Appendix. Tian's equation and the melting peak in heat-flux scanning calorimetry

A1. System, conventions and result

A furnace block has the programmed temperature Θ(t), which rises at the constant rate β > 0. Two cells are connected to the block. The sample cell, made of a pan and a pure substance of mass m, has temperature Tₛ and heat capacity Cₛ. The reference cell has temperature Tᵣ and heat capacity Cᵣ. Each connection has the thermal resistance R. The pressure is constant, and R, Cₛ and Cᵣ are constants; in particular, Cₛ has one value before and after melting. Neither cell influences the other or the block.

The power P(t) absorbed by the transition is counted positive for an endothermic process. The temperature difference is ΔT = Tᵣ − Tₛ, so an endothermic peak points upward. The signal is Φ = ΔT/R, its steady value before melting is Φ₀, and the excess signal is φ = Φ − Φ₀. The time constants are τ = RCₛ for the sample cell and τᵣ = RCᵣ for the reference cell.

The substance melts at Tₘ with the specific enthalpy of fusion Δh, and Q = mΔh is the heat of fusion of the whole specimen. For the calibration treated below, Tₘ = 429.75 K. Time t = 0 is the instant at which Tₛ reaches Tₘ, and tₚ is the instant at which the last solid disappears. The ramp began so long before t = 0 that its starting transient has vanished.

The result has five parts.

(1) Tian's equation with its heating term:
    P + (Cₛ − Cᵣ)β = ΔT/R + Cₛ dΔT/dt,
    or, for the excess signal, P = φ + τ dφ/dt.

(2) Steady heating without a transition:
    Φ₀ = (Cₛ − Cᵣ)β, and the sample lags the block by Θ − Tₛ = βτ.

(3) Peak area:
    ∫ φ dt = mΔh.

(4) Peak shape:
    φ = βt/R for 0 ≤ t ≤ tₚ,
    φ = (βtₚ/R) exp[−(t − tₚ)/τ] for t ≥ tₚ.

(5) Distance δ = βtₚ from onset to peak on the scale of programmed temperature:
    δ = √[(βτ)² + 2Rβ mΔh] − βτ,
    which tends to √(2Rβ mΔh) when Cₛ → 0 at fixed R, β and mΔh.

The leading edge thus has the slope β/R against time and 1/R against programmed temperature.

A2. First derivation: heat balances integrated in time

Step 1. The balances. Heat flows from the block into a cell at the rate (Θ − T)/R. In the sample cell this heat warms the cell and feeds the transition; in the reference cell it warms the cell:

    Cₛ dTₛ/dt = (Θ − Tₛ)/R − P,   (6)
    Cᵣ dTᵣ/dt = (Θ − Tᵣ)/R.   (7)

Step 2. Steady heating. For a cell of heat capacity C without a transition, let L = Θ − T be its lag. Since dΘ/dt = β, the balance becomes

    dL/dt = β − L/(RC).

Its general solution is L = βRC + K exp[−t/(RC)] with a constant K. The exponential belongs to the starting transient and has vanished. Hence the sample lags by βτ before melting, and the reference lags by βτᵣ at every time considered, because the transition does not affect it. It follows that dTᵣ/dt = β. The difference of the two lags before melting is

    ΔT = βτ − βτᵣ = Rβ(Cₛ − Cᵣ),

and division by R gives Φ₀ = (Cₛ − Cᵣ)β. This is part (2).

Step 3. Tian's equation. Subtracting (6) from (7) gives

    Cᵣ dTᵣ/dt − Cₛ dTₛ/dt = −ΔT/R + P.

Insert Tₛ = Tᵣ − ΔT on the left:

    (Cᵣ − Cₛ) dTᵣ/dt + Cₛ dΔT/dt = −ΔT/R + P.

With dTᵣ/dt = β, rearrangement yields

    P + (Cₛ − Cᵣ)β = ΔT/R + Cₛ dΔT/dt.

Now put ΔT = R(Φ₀ + φ). The constant Φ₀ cancels the heating term, and P = φ + τ dφ/dt remains. This is part (1).

Step 4. Area. The excess signal is zero before melting. After melting P = 0, so φ obeys φ + τ dφ/dt = 0 and decays to zero. Integration of Tian's equation over the whole peak gives

    ∫ P dt = ∫ φ dt + τ[φ(end) − φ(start)] = ∫ φ dt.

At constant pressure the heat absorbed by the transition is its enthalpy change, so the left side is mΔh. This is part (3).

Step 5. Leading edge. For one component and two coexisting phases at fixed pressure, the phase rule leaves 1 − 2 + 1 = 0 degrees of freedom. With solid and liquid in equilibrium, Tₛ therefore stays at Tₘ from t = 0 to tₚ. The reference continues to rise at the rate β, so ΔT grows from its steady value by βt. Hence

    φ = βt/R for 0 ≤ t ≤ tₚ.

Step 6. Melting power and duration. During melting dTₛ/dt = 0, and all heat that enters the sample cell is absorbed by the transition. At t = 0 the block is already βτ above Tₘ, and it moves on at the rate β. Equation (6) then gives

    P = (Θ − Tₘ)/R = (βτ + βt)/R = Cₛβ + βt/R.   (8)

This power is positive, so melting proceeds without reversal. Melting ends when the accumulated heat equals mΔh:

    Cₛβtₚ + βtₚ²/(2R) = mΔh.   (9)

Multiplication by 2R/β gives tₚ² + 2τtₚ − 2R mΔh/β = 0. The positive root is

    tₚ = √(τ² + 2R mΔh/β) − τ.   (10)

Multiplication by β gives part (5). If Cₛ → 0, then τ → 0 and δ → √(2Rβ mΔh).

Step 7. Tail. At tₚ the power P falls to zero. The temperatures remain continuous, because finite heat flows act on finite heat capacities. Thus φ starts from βtₚ/R and obeys φ + τ dφ/dt = 0, which gives the exponential in part (4). The signal rises up to tₚ and falls afterwards, so tₚ is the time of the maximum. The first derivation is complete.

A3. Second derivation: relaxation, superposition and area

This route writes no heat balance and does not calculate the melting power. It starts from the response of a cell to small separate disturbances.

Step 1. Relaxation law. Hold the block at a constant temperature and displace a cell from it by w. Let the displacement after a time s be w f(s), where f does not depend on w, on the starting time or on the temperature level. Let the present displacement alone determine the later one. Relaxation during s₁ + s₂ is then relaxation during s₁ followed by relaxation during s₂:

    f(s₁ + s₂) = f(s₁) f(s₂), f(0) = 1.

The continuous solutions of this functional equation are exponentials. Since a displaced cell returns to the block temperature, f(s) = exp(−s/θ) with a constant θ > 0.

Step 2. The time constant. A heat q delivered suddenly to a cell of heat capacity C raises its temperature by q/C. After a time s the remainder of this rise is (q/C) exp(−s/θ). A steady unit power is a sequence of such deliveries, and by superposition it maintains the temperature offset

    ∫₀^∞ (1/C) exp(−s/θ) ds = θ/C.

Define R as this steady offset per unit power. Then θ = RC, which is τ for the sample cell and τᵣ for the reference cell.

Step 3. The ramp. Regard the ramp of the block as a sequence of small steps. A step β ds made a time s ago left the cell behind by β ds, and the fraction exp[−s/(RC)] of that displacement survives. The total lag is

    ∫₀^∞ β exp[−s/(RC)] ds = βRC.

The sample therefore lags by βτ and the reference by βτᵣ. Their difference divided by R is Φ₀ = (Cₛ − Cᵣ)β, which is part (2).

Step 4. Response to a transition. Let y(t) be the temperature that the sample would have on the ramp without a transition, minus its actual temperature. Absorption of the heat P(t′) dt′ at time t′ lowers the sample temperature by P(t′) dt′/Cₛ, and this deficit relaxes as in step 1. Superposition gives

    y(t) = (1/Cₛ) ∫ P(t′) exp[−(t − t′)/τ] dt′, with t′ from −∞ to t.   (11)

The reference is not affected, so y = ΔT − RΦ₀ = Rφ. Differentiating (11) by Leibniz's rule yields one term from the upper limit and one from the exponential:

    dy/dt = P/Cₛ − y/τ.

Multiplication by Cₛ gives P = y/R + Cₛ dy/dt, or P = φ + τ dφ/dt. Restoring ΔT = y + RΦ₀ gives the form of part (1) with the heating term.

Step 5. Area. Let P be bounded and zero outside a finite interval. The order of integration may then be exchanged in the time integral of (11):

    ∫ y dt = ∫ P(t′) [ (1/Cₛ) ∫₀^∞ exp(−s/τ) ds ] dt′ = R ∫ P dt′ = R mΔh.   (12)

Division by R gives part (3).

Step 6. Shape. Without melting, the sample would have the temperature Tₘ + βt. With solid and liquid in equilibrium at fixed pressure it stays at Tₘ. Therefore y = βt for 0 ≤ t ≤ tₚ. For t > tₚ there is no further absorption, and the integral in (11) stops at tₚ. Its exponential factorises:

    y(t) = exp[−(t − tₚ)/τ] y(tₚ) = βtₚ exp[−(t − tₚ)/τ].

Division by R gives part (4).

Step 7. Peak position from the area. The leading edge contributes a triangle to ∫ y dt, and the tail contributes an exponential area:

    ∫ y dt = βtₚ²/2 + βtₚτ.

By (12) this sum is R mΔh. Hence

    tₚ² + 2τtₚ = 2R mΔh/β,

whose positive root is √(τ² + 2R mΔh/β) − τ. Multiplication by β gives part (5), and τ → 0 gives its limit. The second derivation is complete.

A4. What each route assumes

Both routes assume a constant heating rate and pressure, a pure substance, a uniform temperature in each cell, and melting at Tₘ without superheating. Both assume that the reference and the block do not respond to the transition, that the two connections have equal R, and that R and the heat capacities are constant.

The first route further assumes a law for the heat flow at each instant: the flow into a cell is (Θ − T)/R. With energy conservation, this law gives the melting power (8) and, from it, the duration. Equation (9) contains the heat capacity of the sample cell solely through the lag at the start of melting. If the heat capacity changed on melting, (10) would therefore still hold with the value before melting. The tail would take the time constant of the value after melting, and the signal would approach a different baseline.

The second route does not assume this flow law. It assumes linear superposition, a response independent of starting time and temperature level, and a relaxation determined by the present displacement alone. It defines R by the steady response to a steady power. The flow law then follows: the heat entering the sample cell per unit time is Cₛ dTₛ/dt + P, and the result of step 4 together with the lag of step 3 makes this equal to (Θ − Tₛ)/R.

The area theorem needs less than the peak shape. If the exponential response in (11) is replaced by any absolutely integrable response g(s) with ∫₀^∞ g ds = R, the exchange of integrals again gives ∫ y dt = R mΔh. The single-exponential premise enters through the tail and through the value of δ. Closing the calculation by the area, as in step 7, uses equal heat capacities before and after melting.

A5. Calibration at 429.75 K for several heating rates

Consider a model calibrant that melts at the given temperature. The assumed parameters are a mass of 5 mg, an enthalpy of fusion of 30 J/g, a resistance R of 50 K/W, and heat capacities Cₛ = 42 mJ/K and Cᵣ = 40 mJ/K. The numbers below are results of this model. They give mΔh = 150 mJ and τ = 2.10 s. The leading edge has the slope 1/R = 20 mW/K against programmed temperature at each rate.

How does the heating rate change the shape of the melting peak? The excess signal φ is plotted against the programmed temperature measured from onset, βt, for four heating rates, with mΔh = 150 mJ, R = 50 K/W and Cₛ = 42 mJ/K held fixed. All peaks climb the same leading edge, but at a higher rate the peak lies further from the onset, is taller and has a tail that extends over a wider temperature range.

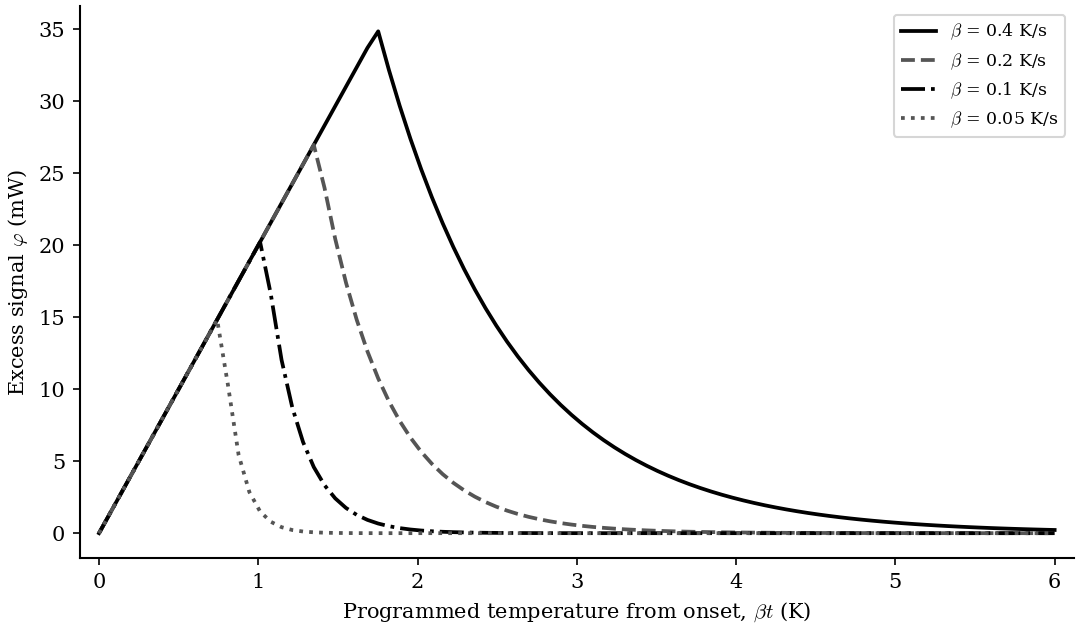

The columns list the heating rate β, the block temperature at onset Tₘ + βτ, the baseline offset Φ₀, the time tₚ, the distance δ from onset to peak, its limit δ₀ = √(2Rβ mΔh) for Cₛ → 0, and the peak height δ/R above the baseline.

β (K/s) | Onset (K) | Φ₀ (mW) | tₚ (s) | δ (K) | δ₀ (K) | δ/R (mW)
0.05 | 429.855 | 0.100 | 15.3 | 0.767 | 0.866 | 15.3
0.1 | 429.960 | 0.200 | 10.3 | 1.03 | 1.22 | 20.7
0.2 | 430.170 | 0.400 | 6.81 | 1.36 | 1.73 | 27.2
0.4 | 430.590 | 0.800 | 4.37 | 1.75 | 2.45 | 35.0

The onset on the block scale is linear in β. Its intercept at β = 0 is Tₘ, and its slope is τ.

The distance from onset to peak supplies a second determination of τ. Part (5) is equivalent to δ² + 2βτδ = 2Rβ mΔh, and division by β gives

    δ²/β = 2R mΔh − 2τδ.

A plot of δ²/β against δ is therefore a straight line with intercept 2R mΔh and slope −2τ. The lowest and highest rates in the table return τ = 2.10 s, equal to RCₛ.

The effect of the heat capacity follows from ε = βτ/δ₀ = τ√[β/(2R mΔh)]. Part (5) becomes

    δ/δ₀ = √(1 + ε²) − ε.

The derivative of the right side, ε/√(1 + ε²) − 1, is negative. The ratio thus falls from 1 as ε grows, and ε grows as √β. In the model the ratio is 0.886 at the lowest rate and 0.714 at the highest. At fixed heat capacity, δ/δ₀ → 1 when β → 0.

The tail carries the area βtₚτ/R. Divided by the total area from (9), this is the fraction 2τ/(tₚ + 2τ), which is 0.215 at the lowest rate and 0.490 at the highest. The total area is mΔh at each rate, so the tail belongs within the integration limits.

The calibrated area also gives an entropy. The substance absorbs mΔh at the constant temperature Tₘ in phase equilibrium, so its specific entropy of fusion is

    Δs = Δh/Tₘ,

or 0.0698 J/(g K) in the model. The temperature in the denominator is that of the substance, not the programmed temperature at the peak. For a substance whose crystal has zero entropy at 0 K and which has no other transition, the third-law entropy of the liquid at T > Tₘ is

    s(T) = ∫₀^Tₘ (c/T′) dT′ + Δh/Tₘ + ∫_Tₘ^T (c/T′) dT′,

where c is the specific heat capacity at constant pressure of the phase present. With identical pans and an otherwise empty reference cell, Cₛ − Cᵣ = mc, so the steady offset supplies c = Φ₀/(mβ) and the peak area supplies Δh.